Silicon loss needed to evaporate a volatile impurity

Student: I hold molten silicon in vacuum so that a volatile impurity evaporates. Silicon evaporates too. How much silicon must I give up to lower the impurity content by a chosen factor?

Lecturer: Let n be the moles of silicon in the melt and q the moles of impurity. I measure the content by the mole ratio x = q/n. A subscript ₀ marks the start. The answer will be

x/x₀ = (n/n₀)^(a−1), with a = (γ p°_i/p°_Si) √(M_Si/M_i).

Here p°_i and p°_Si are the equilibrium vapour pressures of the pure liquids at the melt temperature, M_i and M_Si are the molar masses, and γ is the Raoultian activity coefficient of the impurity. That means its partial pressure over the melt is γ times its mole fraction times p°_i.

Student: Before I accept a power law, I want to see what you assume.

Lecturer: Six premises.

1. The melt contains silicon and one impurity, and its temperature T is constant.
2. It is well mixed, so the surface has the composition of the bulk.
3. Both vapours are ideal gases of single atoms.
4. Evaporation is free: no atom that leaves the melt comes back, and atoms leave by no other route.
5. The emission rate of each species depends on the temperature and composition of the surface, and not on the vapour above it.
6. γ is constant from pure silicon up to the starting composition, which is a trace: x₀ is much smaller than 1.

I will add one premise about the capture of atoms at the surface when we reach it.

Student: Premise 5 already bothers me. A vapour pressure belongs to equilibrium, and a melt in vacuum is not in equilibrium with anything. How can a pressure tell you the rate?

Lecturer: By a balance in a different situation. Put the same melt surface under its equilibrium vapour. Each species then condenses as fast as it is emitted. If I can calculate the condensation rate there, I have the emission rate. Now remove the vapour. By premise 5 the emission rate stays what it was, and by premise 4 nothing condenses. The net loss in vacuum therefore equals the condensation rate at equilibrium.

Student: Then calculate the condensation rate.

Lecturer: Take a vapour species of atomic mass m and partial pressure p. Its number density is p/(kT), with k the Boltzmann constant. Let v be the velocity component towards the surface. Its Maxwell distribution is

f(v) = √(m/(2πkT)) exp(−mv²/(2kT)).

Atoms with v > 0 approach the surface. The number that strike unit area in unit time is

Z = (p/(kT)) ∫ v f(v) dv, from v = 0 to ∞.

Since ∫ v exp(−mv²/(2kT)) dv over that range equals kT/m, the integral with its prefactor is √(kT/(2πm)). Hence

Z = p/√(2πmkT).

Student: That counts atoms that hit. Some might bounce.

Lecturer: Here is the added premise.

7. A share s of the striking atoms is captured and the rest is reflected. The share is independent of speed, greater than zero and the same for both species.

The emission rate in moles is then sZ divided by the Avogadro constant N_A. With M = N_A m and R = N_A k, we have N_A √(mk) = √(MR), so

J = s p/√(2πMRT).

Student: And if the two species had different capture shares?

Lecturer: Then the ratio of their emission rates would carry the extra factor s_i/s_Si, and a would be multiplied by it. Premise 7 sets that factor to 1.

Student: Next you need the pressures. For the impurity you have γ. For silicon I suspect you will just write the pure pressure, although the silicon is diluted.

Lecturer: I will keep the dilution and show that it cancels. The mole fractions are

X_i = q/(n+q) and X_Si = n/(n+q).

By the definition of γ, p_i = γ X_i p°_i. For silicon, use the Gibbs–Duhem relation at constant temperature and total pressure. With activities A_j = p_j/p°_j it reads

X_i d ln A_i + X_Si d ln A_Si = 0.

Because A_i = γX_i with constant γ, the first term is X_i dX_i/X_i = dX_i. The mole fractions add up to 1, so dX_i = −dX_Si. This leaves

d ln A_Si = dX_Si/X_Si = d ln X_Si.

For pure silicon both A_Si and X_Si are 1, so integration gives A_Si = X_Si. Hence p_Si = X_Si p°_Si.

Student: So a constant γ for the impurity forces Raoult's law on the silicon.

Lecturer: Yes, over the composition range in premise 6. Now divide the two emission rates:

J_i/J_Si = (p_i/p_Si) √(M_Si/M_i)
= (γ X_i p°_i)/(X_Si p°_Si) × √(M_Si/M_i).

The common denominator n+q drops out of X_i/X_Si, which is q/n = x. Therefore

J_i/J_Si = a x, with a = (γ p°_i/p°_Si) √(M_Si/M_i).

Student: I would have put the mass ratio the other way up. A heavier atom carries more mass away.

Lecturer: We are counting moles, not kilograms. At a given partial pressure and temperature, J is proportional to 1/√M. A heavier impurity therefore leaves at a lower molar rate, and its mass belongs in the denominator under the root.

Student: Fine. But now you have to integrate over time, and the surface area of a real charge may change while it shrinks.

Lecturer: Let the area be S(t), any positive function of time. In a time dt the two amounts change by

dq = −S J_i dt and dn = −S J_Si dt.

Divide the first by the second. The area, the time step and both minus signs cancel:

dq/dn = J_i/J_Si = a q/n.

Student: So a wider crucible does not save silicon?

Lecturer: Not under these premises. S multiplies both losses equally. A larger area shortens the time needed to reach a given n, but the relation between q and n contains no S.

Student: Then solve it.

Lecturer: At constant temperature p°_i and p°_Si are constant, and γ is constant by premise 6, so a is constant. Separate the variables:

dq/q = a dn/n.

Integrate from the start to the present state:

ln(q/q₀) = a ln(n/n₀), so q/q₀ = (n/n₀)^a.

Student: There it is: the exponent is a. You promised a−1.

Lecturer: The exponent a belongs to the amount of impurity. You asked for its content in the silicon that remains. Divide by n/n₀:

x/x₀ = (q/q₀)/(n/n₀) = (n/n₀)^(a−1).

The missing power of n/n₀ is the concentrating effect of losing the solvent.

Student: Can you make that visible without the integrated formula?

Lecturer: Differentiate x = q/n along the process:

dx/dn = (1/n) dq/dn − q/n² = a x/n − x/n = (a−1) x/n.

The term a x/n comes from the impurity that leaves. The term −x/n comes from the silicon that leaves. As n decreases, x falls if a > 1, stays constant if a = 1 and rises if a < 1.

Student: So an impurity can evaporate and still become more concentrated.

Lecturer: Yes, when 0 < a < 1. As long as γ keeps its value above the starting composition, the amount q falls as (n/n₀)^a, but n falls by a larger factor. Purification by this route requires a > 1.

Student: My analysis sheet gives mole fractions, and your x is a mole ratio. Does the law survive the change?

Lecturer: The mole fraction is X_i = x/(1+x). Write X₀ for its initial value. Then

X_i/X₀ = (x/x₀) × (1+x₀)/(1+x).

For a > 1 the ratio x stays between 0 and x₀. The last factor therefore lies between 1 and 1+x₀. Replacing the mole ratio by the mole fraction changes the predicted reduction by a relative amount of at most x₀, which premise 6 makes small.

Student: Now turn it round. I choose the purification and want the loss.

Lecturer: Define the reduction factor D = x₀/x, with D > 1, and take a > 1. The law gives

1/D = (n/n₀)^(a−1).

Both sides are positive, so I may take the power 1/(a−1):

n/n₀ = D^(−1/(a−1)).

The fraction of the silicon that has evaporated is

L = 1 − n/n₀ = 1 − D^(−1/(a−1)).

This is the silicon loss needed.

Student: I had a quicker way. Take the initial evaporation rates, assume that their ratio stays put, and see how much silicon leaves before the target is reached.

Lecturer: Let us do it and see what it misses. With a constant ratio a x₀, a silicon loss fraction φ removes a x₀ n₀ φ moles of impurity. The remaining content is

x = (x₀n₀ − a x₀n₀φ)/(n₀ − n₀φ) = x₀ (1 − aφ)/(1 − φ).

Set this equal to x₀/D. Then 1 − aφ = (1 − φ)/D, and

φ = (1 − 1/D)/(a − 1/D).

As D grows without bound, φ tends to 1/a. Your estimate would let you remove all the impurity for a finite loss smaller than the whole charge.

Student: And the power law does not?

Lecturer: In the power law x reaches zero only when n does. The ratio of the impurity flux to the silicon flux is a x, so as x falls each further mole of silicon carries away less impurity than the one before. Your estimate freezes that ratio at its initial value.

Student: Suppose I purify by D, stop, and later purify by D again at the same temperature. Is the second step dearer?

Lecturer: Each step leaves the fraction D^(−1/(a−1)) of the silicon present at its start. The two together leave

D^(−1/(a−1)) × D^(−1/(a−1)) = (D²)^(−1/(a−1)).

That is what a single step with the factor D² leaves. As a fraction of the silicon then present, both steps cost the same. In moles the second costs less, because it starts with less silicon.

Student: For a large a the exponent is tiny. Is there a form I can do in my head?

Lecturer: Put u = ln D/(a−1). Then

L = 1 − exp(−u) = ∫ exp(−t) dt, from t = 0 to u.

For t > 0 we have 1 − t < exp(−t) < 1. Integrating all three parts gives

u − u²/2 < L < u.

So ln D/(a−1) is an upper bound on the loss, and it exceeds the loss by less than u²/2. When u is small, the bound serves as the estimate.

Student: Then give me a case: calcium from molten silicon at 1773 K.

Lecturer: I will use a model melt with the atomic masses of the two elements, 28.085 amu for silicon and 40.078 amu for calcium. The other material parameters are assumed: γ = 10⁻³, a pure calcium pressure of 10⁵ Pa and a pure silicon pressure of 0.1 Pa. The results are therefore the model's.

Student: And the task?

Lecturer: The charge holds 100 kg of silicon. The mole ratio of calcium to silicon is to fall from x₀ = 10⁻⁴ to x = 10⁻⁶, so D = 100. First the constant:

a = (γ p°_Ca/p°_Si) √(M_Si/M_Ca) = 837.

It is greater than 1, so evaporation purifies the melt.

Student: If I had forgotten γ, I would have found a much larger a.

Lecturer: Larger by the factor 1/γ = 1000. You would then have predicted too small a silicon loss, because L decreases as a increases at fixed D.

Student: So what is the loss with γ in place?

Lecturer: Insert a and D:

L = 1 − D^(−1/(a−1)) = 0.5493 %.

For this charge that is 0.549 kg of silicon. The upper bound gives

u = ln D/(a−1) = 0.5508 %,

and the lower bound u − u²/2 is 0.5493 %. The loss lies between them.

Student: My constant-rate estimate?

Lecturer: It gives φ = 0.118 %. The loss from the power law is 4.64 times as large. That factor is the price of a flux ratio J_Ca/J_Si that falls as the calcium content falls.

The power-law loss L is compared with your constant-rate estimate φ in the figure, as functions of the reduction factor D at fixed a = 837. The two agree for a slight purification, but then φ levels off towards 1/a = 0.119 %, while L keeps rising with every further factor in D.

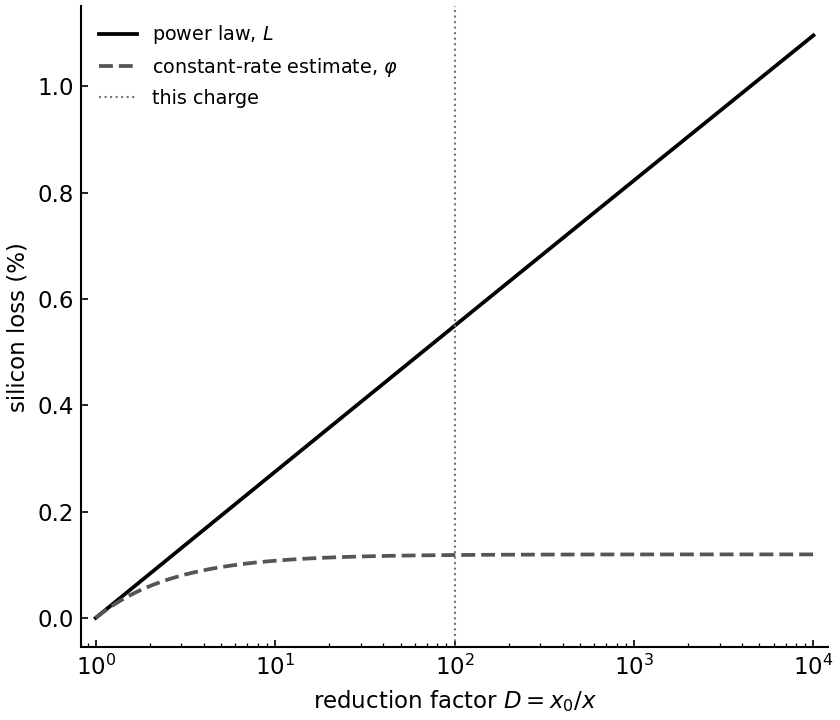

Student: One last check. Does the calcium left in the melt agree with the target?

Lecturer: The fraction of the original calcium that remains is

q/q₀ = (n/n₀)^a = 0.9945 %.

Divide it by the fraction of silicon that remains, n/n₀ = 99.45 %. The quotient is x/x₀ = 0.0100, which is the required 1/D. Under the stated premises and assumed parameters, reducing the calcium content by a factor of 100 costs 0.549 kg of the 100 kg of silicon.